# Saturation current of a GaN cascode with source degeneration

A normally-off cascode joins a depletion-mode GaN transistor to a normally-off silicon transistor. The current through the silicon transistor raises the potential of the GaN source. With the GaN gate held at the outer source terminal, this rise is a negative gate-source voltage, which reduces the GaN current. The saturation current follows from the balance between the current that the GaN channel can carry and the gate bias that the same current produces.

## 1. Circuit, signs and premises

The outer source terminal is the zero of potential. Three nodes matter:

- the silicon source and the GaN gate, both at potential 0;
- the silicon drain and the GaN source, joined at the middle node at potential $V_M$;
- the GaN drain, at potential $V\ge 0$, which is the output voltage of the cascode.

Current $I$ is positive when it flows from the GaN drain to the outer source terminal. The GaN threshold voltage is negative, $V_{th}=-V_T$ with $V_T=|V_{th}|>0$.

The derivation uses these premises:

1. The circuit is in steady state, and no current enters the GaN gate. The two transistors therefore carry the same current $I$.
2. The mobile sheet charge in the GaN channel has the magnitude $C(V_G-\phi+V_T)$, where $C$ is the gate capacitance per area, $V_G$ the gate potential and $\phi$ the local channel potential. The mobility $\mu$ is constant, and the current is drift current along the channel.
3. Once the drain end of the channel is pinched off, a further rise of the drain voltage at fixed gate-source voltage leaves the current unchanged.
4. The silicon transistor is on and obeys $V_M=IR$, with $R>0$.
5. $V_T$, $C$, $\mu$ and $R$ do not depend on the output voltage or on self-heating. Resistances other than the GaN channel and $R$ are set to zero.

## 2. Current law of the GaN transistor

Let the channel have width $W$ and length $L$, and let $x$ run from source to drain. The drift current at each position is

$$
I=\mu W C\,(V_G-\phi+V_T)\frac{d\phi}{dx}.
$$

The current is the same at every $x$. Integration from the source, where $\phi=V_M$, to the drain, where $\phi=V$, gives

$$
IL=\mu WC\int_{V_M}^{V}(V_G-\phi+V_T)\,d\phi .
$$

With $k=\mu CW/L$, the integral yields

$$
I=\frac{k}{2}\left[(V_G-V_M+V_T)^2-(V_G-V+V_T)^2\right].
$$

The first bracket belongs to the source end and the second to the drain end. The formula applies while the charge at the drain end is not negative, that is, while $V_G-V+V_T\ge 0$.

Pinch-off begins when the second bracket reaches zero. With $V_{GS}=V_G-V_M$, the current is then

$$
I=\frac{k}{2}(V_{GS}+V_T)^2,\qquad V_{GS}+V_T\ge 0.
$$

By premise 3, this law also holds at higher drain voltage. The constant $k$ has the unit A/V².

## 3. Where the cascode saturates

The GaN gate is at potential 0. Setting $V_G=0$ in the pinch-off condition gives

$$
V=V_T .
$$

The middle-node potential does not appear. The source rises by $V_M$, which lowers the GaN drain-source voltage by $V_M$, but it also lowers the drain-source voltage needed for saturation by $V_M$. The two changes cancel. Under the stated premises, the output voltage at which saturation begins is therefore independent of $R$.

## 4. The feedback equation

The GaN gate-source voltage is the gate potential minus the source potential:

$$
V_{GS}=0-V_M=-IR.
$$

For $V\ge V_T$, insertion into the saturation law gives

$$
I=\frac{k}{2}(V_T-IR)^2,\qquad V_T-IR\ge 0.
$$

The inequality belongs to the equation. Without it, squaring would admit a solution in which the gate bias lies below threshold.

There is one solution. As $I$ rises from 0 to $V_T/R$, the left side rises from 0 to $V_T/R$, while the right side falls from $kV_T^2/2$ to 0. Two continuous curves, one rising and one falling, with this order at the ends cross once.

## 5. Solution for the saturation current

Define the gate overdrive that remains after the feedback,

$$
u=V_T-IR .
$$

Then $I=(V_T-u)/R$, and the feedback equation becomes

$$
\frac{V_T-u}{R}=\frac{k}{2}u^2 .
$$

Multiplication by $R$ and rearrangement give

$$
\frac{kR}{2}u^2+u-V_T=0 .
$$

The two roots are

$$
u=\frac{-1\pm\sqrt{1+2kRV_T}}{kR}.
$$

The root with the minus sign is negative and is excluded by $u\ge 0$. The remaining root is

$$
u=\frac{S-1}{kR},\qquad S=\sqrt{1+2kRV_T}.
$$

The current follows from $I=ku^2/2$:

$$
I_{sat}=\frac{(S-1)^2}{2kR^2}
=\frac{S^2-2S+1}{2kR^2}.
$$

Since $S^2=1+2kRV_T$, the numerator equals $2(1+kRV_T-S)$. The result is

$$
\boxed{I_{sat}=\frac{1+kRV_T-\sqrt{1+2kRV_T}}{kR^2}}
$$

The product $kRV_T$ has no unit, because $(\mathrm{A/V^2})(\mathrm{V/A})(\mathrm{V})=1$. The denominator $kR^2$ has the unit 1/A, so the result is a current.

## 6. A form that shows the reduction

Without degeneration, $R=0$ and $V_{GS}=0$. The GaN transistor then carries

$$
I_0=\frac{k}{2}V_T^2 .
$$

To compare the two currents, use $S^2-1=2kRV_T$, which factors as $(S-1)(S+1)=2kRV_T$. The overdrive becomes

$$
u=\frac{S-1}{kR}=\frac{2V_T}{1+S}.
$$

Consequently,

$$
\frac{I_{sat}}{I_0}=\frac{u^2}{V_T^2}=\frac{4}{(1+S)^2}.
$$

Let $s=kRV_T$, so that $S=\sqrt{1+2s}$. The ratio depends on $s$ alone. The factor $kV_T$ is the transconductance of the GaN transistor at $V_{GS}=0$, since $dI/dV_{GS}=k(V_{GS}+V_T)$. Thus $s$ is this transconductance times the source resistance.

**Small resistance.** From $S^2=1+2s$ follows $dS/ds=1/S$. The first derivative of the ratio is

$$
\frac{d}{ds}\frac{4}{(1+S)^2}=-\frac{8}{S(1+S)^3}.
$$

At $s=0$ it equals $-1$. A second differentiation gives $5/2$ at the same point. The Taylor series therefore starts as

$$
\frac{I_{sat}}{I_0}=1-s+\frac54s^2+O(s^3).
$$

Its first term recovers the current without degeneration. The first derivative is negative for every $s\ge 0$, so a larger $R$ lowers the saturation current.

**Large resistance.** Division of the boxed result by $V_T/R$ gives

$$
\frac{I_{sat}R}{V_T}=\frac{1+s-\sqrt{1+2s}}{s}\longrightarrow 1
\quad\text{as } s\to\infty .
$$

In this limit the voltage across the silicon transistor approaches $V_T$, and the current approaches $V_T/R$. At finite $R$ the current lies below $V_T/R$, because $u>0$.

## 7. The current below saturation

The boxed current is a limit if the current at lower output voltage is smaller. To prove this for a constant $R$, take $0\le V\le V_T$ and set $V_G=0$ and $V_M=IR$ in the channel law:

$$
I=\frac{k}{2}\left[(V_T-IR)^2-(V_T-V)^2\right].
$$

With $u=V_T-IR$ as before, this is

$$
\frac{kR}{2}u^2+u-V_T-\frac{kR}{2}(V_T-V)^2=0.
$$

The positive root is

$$
u=\frac{-1+\sqrt{1+2kRV_T+k^2R^2(V_T-V)^2}}{kR}.
$$

Insertion into $I=(V_T-u)/R$ gives the output characteristic

$$
I(V)=\frac{1+kRV_T-\sqrt{1+2kRV_T+k^2R^2(V_T-V)^2}}{kR^2}.
$$

At $V=0$ the square root equals $1+kRV_T$, so the current is zero. At $V=V_T$ the expression equals $I_{sat}$. Its slope is

$$
\frac{dI}{dV}=\frac{k(V_T-V)}{\sqrt{1+2kRV_T+k^2R^2(V_T-V)^2}} .
$$

The slope is positive for $V<V_T$ and zero at $V=V_T$. The current thus rises to $I_{sat}$ and joins the plateau without a kink. At $V=0$ the inverse slope is

$$
\frac{1+kRV_T}{kV_T}=R+\frac{1}{kV_T},
$$

which is the sum of the silicon resistance and the GaN channel resistance at zero bias.

## 8. Sensitivity and choice of resistance

Differentiation of $I=k(V_T-IR)^2/2$ shows how tolerances act on the limit. With $I=I_{sat}$, the total differential is

$$
dI=\frac{I}{k}\,dk+ku\,(dV_T-R\,dI-I\,dR).
$$

Collecting the terms in $dI$ produces the factor $1+kuR$, which equals $S$ because $kRu=S-1$. Hence

$$
S\,dI=\frac{I}{k}\,dk+ku\,dV_T-kuI\,dR .
$$

Division by $SI$, together with $I=ku^2/2$ and $V_T/u=(1+S)/2$, gives the relative sensitivities:

| Varied quantity | Relative change of $I_{sat}$ per relative change |
|---|---|
| $k$ | $1/S$ |
| $V_T$ | $1+1/S$ |
| $R$ | $-(1-1/S)$ |

Each row holds the other two quantities fixed. Since $S$ grows with $R$, degeneration reduces the sensitivity to $k$ from 1 towards 0 and that to $V_T$ from 2 towards 1. The magnitude of the sensitivity to $R$ grows from 0 towards 1.

The inverse problem is to find the resistance for a chosen ratio $r=I_{sat}/I_0$, with $0<r<1$. The remaining overdrive is $u=\sqrt r\,V_T$. From $R=(V_T-u)/I_{sat}$ follows

$$
R=\frac{2(1-\sqrt r)}{r\,kV_T}.
$$

## 9. Meaning of R for a partly enhanced silicon switch

The boxed result uses $V_M=IR$ at one operating point. It therefore remains valid for a curved silicon characteristic if $R$ denotes the ratio $V_M/I$ at that point.

As a model, let the silicon transistor obey the channel law of Section 2 with its own constant $k_S$ and a gate overdrive $V_O>0$, the gate-source voltage minus the threshold voltage. For $V_M\le V_O$,

$$
I=\frac{k_S}{2}\left[V_O^2-(V_O-V_M)^2\right]
=k_S\left(V_O-\frac{V_M}{2}\right)V_M .
$$

The ratio of voltage to current is

$$
R=\frac{V_M}{I}=\frac{1}{k_S(V_O-V_M/2)} .
$$

At fixed $V_M$, a smaller gate overdrive gives a larger $R$. The condition $V_M<V_O$ places the silicon transistor below its own saturation.

## 10. Numerical illustration

A partly enhanced silicon switch is treated as a resistance $R=$ 0.05 Ω at the operating point. The GaN transistor is a model device with an assumed constant $k=$ 6 A/V² and an assumed threshold magnitude $V_T=$ 4 V. The output voltage is above $V_T$, so the cascode is saturated.

**Step 1: degeneration parameter.** The product is $kRV_T=$ 1.20, and the square root is $S=$ 1.844.

**Step 2: current.** The boxed formula gives

$I_{sat}=$ 23.7 A.

Without degeneration the same GaN transistor would carry $I_0=$ 48 A. The ratio $I_{sat}/I_0$ is 0.495.

$R$ is varied in the plot of the saturation current, while $k=$ 6 A/V² and $V_T=$ 4 V are held fixed. The current stays close to $I_0$ at small $R$ and approaches $V_T/R$ at large $R$. It lies below both limits throughout, and furthest below them near their crossing.

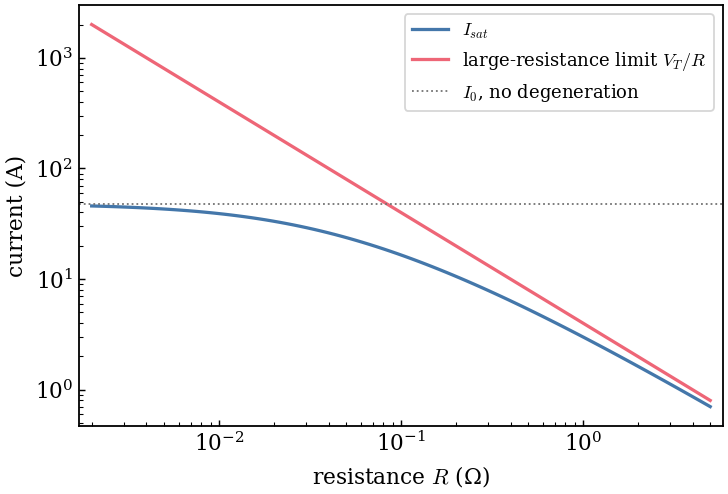

**Step 3: check of the bias.** The middle node lies at $V_M=I_{sat}R=$ 1.19 V, so the GaN gate-source voltage is −1.19 V. The remaining overdrive is $u=$ 2.81 V. Insertion into $ku^2/2$ returns 23.7 A, the current of Step 2.

**Step 4: check of the silicon switch.** Let the model switch have an assumed gate overdrive $V_O=$ 2 V. This exceeds $V_M$, so the switch is below its own saturation. The relation of Section 9 requires $k_S=$ 14.2 A/V² for the stated resistance.

**Step 5: tolerance.** With $k$ and $V_T$ fixed, the relative sensitivity to $R$ is −0.458. To first order, a rise of $R$ by one percent lowers the current limit by 0.458 percent.

For this model cascode, the saturation current is 23.7 A, and saturation begins at an output voltage of 4 V.